At low temperature, an electron close to the chemical potential $\mu$ cannot be scattered by the vibration: the solid curve in Fig. 1b lies flat on zero around the dotted line. The electronic level itself has no gap there (Fig. 1a). What is missing is a final state. An added electron at energy $E$ must give up one quantum $\Omega$ and land in an empty state at $E-\Omega$. A hole at $E$ must be filled by an electron dropping from an occupied state at $E+\Omega$. Near $\mu$ neither partner exists, and there are no thermal quanta to absorb. What survives is of order $e^{-\Omega/k_BT}=e^{-50}$.

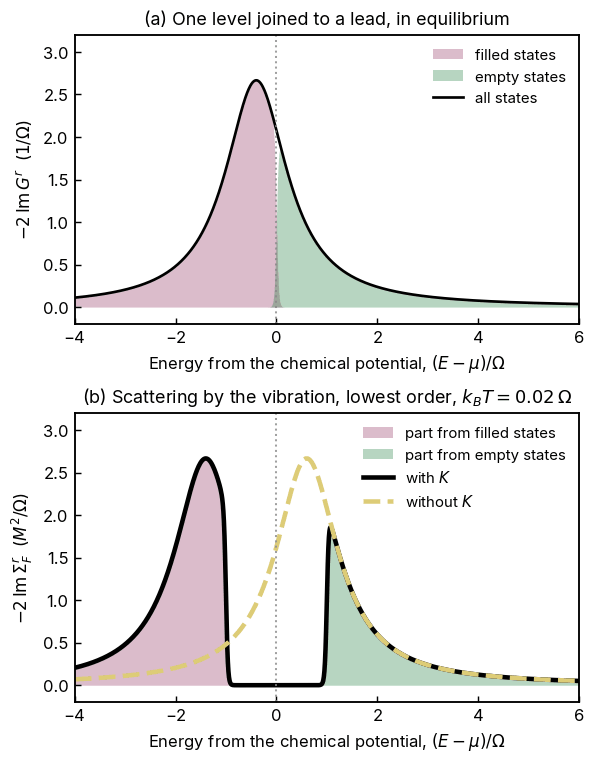

**Figure 1.** Scattering by a vibration of quantum $\Omega$ for a model level coupled to one lead, in equilibrium at $k_BT=0.02\,\Omega$. (a) Spectral function $-2\,\mathrm{Im}\,G^r$ without the vibration, divided into filled and empty states. (b) Scattering rate $-2\,\mathrm{Im}\,\Sigma_F^r$ to lowest order in the coupling $M$ ($\hbar=1$), with and without $K$, the term of the retarded self-energy that depends on the occupation. Shading shows the contributions from filled and empty states. Dotted lines mark $\mu$.

The dashed curve shows that the term $K$ is what opens this window. Without it, the whole spectrum of Fig. 1a is moved up by $\Omega$, whether its states are filled or empty, and the height at which the dashed curve meets the dotted line is a spurious decay rate at $\mu$. Including $K$ does not simply delete this scattering. The main maximum moves from about $0.6\,\Omega$ to $-1.4\,\Omega$, a displacement of $-2\,\Omega$: the filled part should have been shifted down by one quantum, not up. The empty part was already in its proper place, which is why the two curves merge on the right. Since both parts are moved without rescaling, the total area is unchanged. The window is the space left when the spectrum is cut at $\mu$ and its halves are drawn apart.